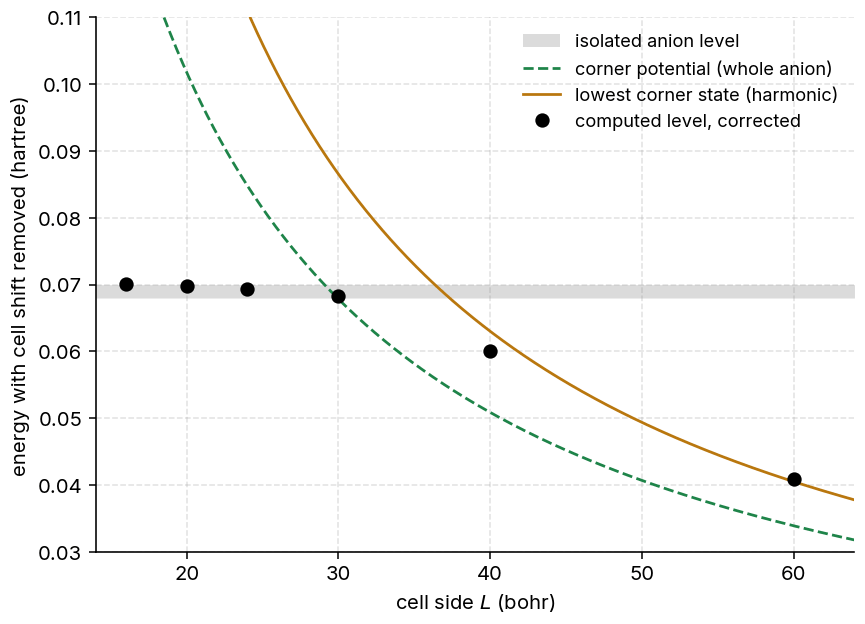

**Problem.** A mean-field model places one extra electron in a short-range well, in a periodic cubic cell. The electron repels its own charge cloud, so the isolated anion's level lies above vacuum (grey band). Suppose a second, equally compact anion has its isolated level near 0.050 hartree. Choose $L$, in steps of 10 bohr, to make the cell as large as possible while keeping the whole electron on the ion.

**What carries over.** The dots are levels after removal of the shift that periodic images and the neutralising background give a whole, localised electron. On the same scale, the dashed curve is the potential energy at the cell corner, the farthest point from the ions. The solid curve adds an estimated zero-point energy there. Neither curve depends on the anion's own level, so both serve for the second anion.

**Calibrate.** Follow the dots to the right. The last one still in the band sits almost on the dashed curve; the next has dropped by about 0.008 hartree, because charge has leaked off the ion. The dashed crossing is therefore a cautious limit, and by the solid one leakage is under way.

**Choose.** Lay a ruler across at 0.050 and stop at the dashed curve. Rounding down to the allowed step gives $L=40$ bohr, the very cell in which the first anion leaked. A lower level tolerates a larger cell.

The larger cell pays off: the leading error left by the correction, from distortion of the cloud, scales as $L^{-3}$. Going from 30 to 40 bohr multiplies it by $(30/40)^3\approx0.42$.

**Predict the output.** With the cell-averaged Hartree potential set to zero, the main shift is $-2.837/L$, so the raw eigenvalue should be about

$$0.050-\frac{2.837}{40}\approx-0.021\ \text{hartree}.$$

The minus sign comes from the cell and is no evidence of binding. The chosen cell holds a state that the isolated mean-field anion would partly lose. Since this loss is driven by self-repulsion, it doesn't predict how a real anion behaves.